## The long-time assumption in the counting statistics of a weak phonon link

Two harmonic leads, left (L) and right (R), are prepared in a product of thermal states with inverse temperatures $\beta_L$ and $\beta_R$ and are coupled harmonically from time $0$ on. The energy $H_L$ of the left lead is measured at time $0$ and again at time $t$. The heat $Q$ is the first reading minus the second, so $Q>0$ means that the left lead has lost energy. With $Z_t(\xi)=\langle e^{i\xi Q}\rangle$, the long-time result is

$$
\frac{\ln Z_t(\xi)}{t}\to-\int_0^\infty\!\frac{d\omega}{2\pi}\,\ln\{1-X(\omega)\},
$$

$$
X=\mathcal T\left[n_L(1+n_R)(e^{i\xi\hbar\omega}-1)+n_R(1+n_L)(e^{-i\xi\hbar\omega}-1)\right].
$$

Here $\mathcal T(\omega)$ is the transmission and $n_{L,R}=1/(e^{\beta_{L,R}\hbar\omega}-1)$. The right side is unchanged under $\xi\to-\xi+i(\beta_R-\beta_L)$. At equal temperatures $T$ its second cumulant per time is $2k_BT^2G$, where $G$ is the thermal conductance.

For a weak link, $-\ln(1-X)$ is replaced by $X$. What remains is bidirectional Poisson statistics: quanta $\hbar\omega$ cross independently to the right with rate density $\mathcal T n_L(1+n_R)/2\pi$ and to the left with $\mathcal T n_R(1+n_L)/2\pi$. The assumption examined here is that $t$ is long. For the weak link the derivation can be carried through at any $t$, and the correction can then be read off.

### Where the assumption enters

Let the coupling be $V=-k\,x_Lx_R$, with $x_{L,R}$ the displacements of the two contact points. The terms of the spring in $x_L^2$ and $x_R^2$ are counted in the leads. Let $\alpha''(\omega)$ be the imaginary part of the compliance of a contact point, an odd function of $\omega$.

To first order in $k$, the amplitude for a transition in which the left lead loses $\hbar\omega$ and the right lead gains $\hbar\omega'$ contains the factor $\int_0^t e^{i(\omega'-\omega)s}ds$. Its squared modulus is

$$
K_t(\omega-\omega')=\frac{4\sin^2[(\omega-\omega')t/2]}{(\omega-\omega')^2}.
$$

The fluctuation-dissipation theorem gives the spectrum for losing $\hbar\omega$ as $A_L(\omega)=2\hbar\alpha_L''n_L$ and the spectrum for gaining $\hbar\omega'$ as $B_R(\omega')=2\hbar\alpha_R''(1+n_R)$. Both hold for either sign of the frequency, with $n(-\omega)=-1-n(\omega)$. Probability is conserved, so each transition contributes its probability times $e^{i\xi\hbar\omega}-1$. To order $k^2$,

$$
\ln Z_t=\frac{k^2}{\hbar^2}\int\!\frac{d\omega}{2\pi}\int\!\frac{d\omega'}{2\pi}\,A_L(\omega)B_R(\omega')K_t(\omega-\omega')\,(e^{i\xi\hbar\omega}-1),
$$

with both integrals over the whole axis. The weight of each factor $e^{i\xi\hbar\omega}-1$ is non-negative, so at this order the statistics is bidirectional Poisson at every $t$.

The long-time assumption is the replacement

$$
K_t(\omega-\omega')\to2\pi t\,\delta(\omega-\omega').
$$

It makes the energy lost on the left equal to the energy gained on the right. The double integral becomes a single one with $\mathcal T=4k^2\alpha_L''\alpha_R''$, and its negative frequencies supply the quanta that move to the left. This is the Poisson limit stated above.

### The first correction

The kernel can also be written

$$
K_t(\Omega)=\int_{-t}^{t}(t-|\tau|)\,e^{i\Omega\tau}d\tau .
$$

Let $C(\tau)=\langle x(\tau)x(0)\rangle$ be the correlation function of a contact point in its uncoupled lead. Since $A_L(\omega)=B_L(-\omega)$, the frequency integrals give

$$
\ln Z_t=\int_{-t}^{t}(t-|\tau|)\,\Phi_\xi(\tau)\,d\tau,\qquad
\Phi_\xi(\tau)=\frac{k^2}{\hbar^2}\left[C_L(\tau+\hbar\xi)-C_L(\tau)\right]C_R(\tau).
$$

The counting field acts as a shift in time. If $|\tau|\,|\Phi_\xi|$ is integrable, extending the limits to infinity yields

$$
\ln Z_t=t\int_{-\infty}^{\infty}\!\Phi_\xi\,d\tau-\int_{-\infty}^{\infty}\!|\tau|\,\Phi_\xi\,d\tau+\int_{|\tau|>t}(|\tau|-t)\,\Phi_\xi\,d\tau .
$$

The first term is the long-time result. The last term vanishes as $t\to\infty$. The first correction is therefore the middle term, which does not depend on $t$.

For equal leads at equal temperatures, two derivatives with respect to $i\xi$ give the second cumulant

$$
\kappa_2(t)=S\,(t+t_0)+\dots,\qquad S=-k^2\!\int_{-\infty}^{\infty}\!C''C\,d\tau,\qquad S\,t_0=k^2\!\int_{-\infty}^{\infty}\!|\tau|\,C''C\,d\tau ,
$$

where primes on $C$ are derivatives with respect to $\tau$. The coefficients $S$ and $St_0$ are both kept to lowest order in $k$. Both are proportional to $k^2$, so the time $t_0$ does not depend on the strength of the link.

### A model link between two semiconductor membranes

Consider two equal model semiconductor membranes at $T=$ 40 K, joined by a weak elastic contact. The compliance of each contact point is assumed to be $\alpha''(\omega)=a\,\omega\,e^{-|\omega|/\omega_c}$. The transmission is then

$$
\mathcal T(\omega)=\mathcal T_m\left(\frac{\omega}{\omega_c}\right)^2e^{2-2\omega/\omega_c},\qquad \mathcal T_m=4k^2a^2\omega_c^2e^{-2},
$$

with its maximum $\mathcal T_m$ at $\omega=\omega_c$. The maximum is assumed to be $\mathcal T_m=$ 0.001. The cutoff is assumed to satisfy $\hbar\omega_c=2k_BT$, so $\omega_c=$ 1.05 × 10¹³ s$^{-1}$.

**The Poisson form.** With $x=\omega/\omega_c$, the thermal factor is $n(1+n)=1/(4\sinh^2x)$. Because $x\le\sinh x$, the product $\mathcal T n(1+n)$ is at most $e^2\mathcal T_m/4$. For real $\xi$ this gives $-e^2\mathcal T_m\le X\le0$. Replacing $-\ln(1-X)$ by $X$ then makes a relative error of at most $e^2\mathcal T_m/2=$ 0.0037.

**The correlation function.** Set $u=\omega_c\tau$ and $C=(\hbar a\omega_c^2/\pi)\,c(u)$. The spectrum gives

$$
c(u)=\int_0^\infty x\,e^{-x}\left[\coth x\,\cos ux-i\sin ux\right]dx .
$$

With $e^{-x}\coth x=1/\sinh x-e^{-x}$, this becomes

$$
c(u)=\frac{\pi^2}{4\cosh^2(\pi u/2)}-\frac{1}{(1-iu)^2}.
$$

At large $u$ the function $c$ falls as $u^{-2}$ and $c''c$ as $u^{-6}$, so the integral for $t_0$ converges.

**Slope and offset.** Inserting $c$ gives

$$
\kappa_2(t)=\frac{e^2\mathcal T_m}{4\pi^2}(\hbar\omega_c)^2\left[\sigma\,\omega_ct+b+\dots\right].
$$

The slope follows most easily in frequency space:

$$
\sigma=\pi\int_0^\infty\frac{x^4e^{-2x}}{\sinh^2x}\,dx=3\pi\,[\zeta(4)-\zeta(5)]=0.428.
$$

The offset, after one integration by parts with $c(0)=\pi^2/4-1$, is

$$
b=2\int_0^\infty u\,\mathrm{Re}(c''c)\,du=\left(\frac{\pi^2}{4}-1\right)^2-2\int_0^\infty u\,\mathrm{Re}(c'^2)\,du=1.42.
$$

Hence $\omega_ct_0=b/\sigma=$ 3.32, or $t_0=$ 0.317 ps. The correction is positive: the long-time formula underestimates the variance once the last term of the expansion has died out.

The complete variance climbs steeply from zero, joins the shifted line $S(t+t_0)$ well before $t=t_0$, and from then on runs parallel to the long-time line $St$ and above it. Plotted is $\kappa_2(t)$ to order $k^2$ in units of $St_0$, together with the two lines, for $T=$ 40 K and $\hbar\omega_c=2k_BT$; in these units $\mathcal T_m$ drops out.

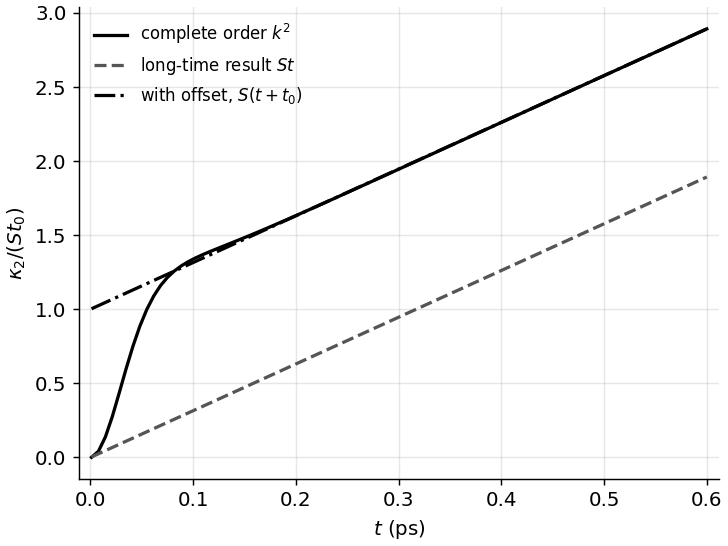

In the classical limit $k_BT\gg\hbar\omega_c$, the same spectrum gives $c\propto1/(1+u^2)$ and $\omega_ct_0=4/(3\pi)=$ 0.424. At the temperature chosen here, $\omega_ct_0$ is larger by a factor of 7.82.

### How large the correction is

The natural clock of Poisson statistics is the total rate of crossings in both directions,

$$
\Gamma=\int_0^\infty\frac{d\omega}{2\pi}\,2\mathcal T\,n(1+n)=\frac{e^2\mathcal T_m}{4\pi}\,[\zeta(2)-\zeta(3)]\,\omega_c .
$$

Its value is 2.73 ns$^{-1}$. The table compares the relative correction $t_0/t$ with $\kappa_2(t)/(St)-1$ from the complete order-$k^2$ expression.

| $t$ (ps) | $\Gamma t$ | $t_0/t$ | $\kappa_2/(St)-1$ |
|---|---|---|---|
| 0.2 | 5.45 × 10⁻⁴ | 1.59 | 1.59 |
| 1 | 0.00273 | 0.317 | 0.317 |
| 5 | 0.0136 | 0.0634 | 0.0634 |

In the shortest window the correction exceeds the long-time term itself. In a window of 1 ns it has dropped to 3.2 × 10⁻⁴ of that term.

In terms of the long-time mean number of crossings $N=\Gamma t$, the relative correction is

$$
\frac{t_0}{t}=\frac{\Gamma t_0}{N},\qquad \Gamma t_0=8.65 × 10⁻⁴.
$$

Since $\Gamma\propto\mathcal T_m$ while $t_0$ is independent of $\mathcal T_m$, a weaker link has a smaller correction at fixed $N$. For this model link, a window long enough for one crossing on average is already long in the sense of the assumption. As an energy, the offset is fixed: its square root is $\sqrt{St_0}=$ 0.0326 $k_BT$, whatever the window.

### What the correction does to the symmetry

At equal temperatures the long-time symmetry reads $\xi\to-\xi$ and forces the mean heat to vanish. One derivative of the finite-time expression with respect to $i\xi$, followed by an integration by parts, gives instead

$$
\langle Q\rangle\to\frac{k^2}{\hbar}\int_0^\infty\mathrm{Im}\,[C(\tau)^2]\,d\tau .
$$

For the model link this is −3.86 × 10⁻⁴ $k_BT$. The negative sign means that the left lead has gained energy, and by symmetry the right lead has gained the same amount. Total energy is conserved and $\langle V\rangle$ starts from zero, so the coupling energy settles at $\langle V\rangle=2\langle Q\rangle<0$.

The constant term in $\ln Z_t$ therefore breaks the symmetry that the term linear in $t$ obeys. The symmetry is recovered for $\ln Z_t/t$, where the constant is divided by a growing time.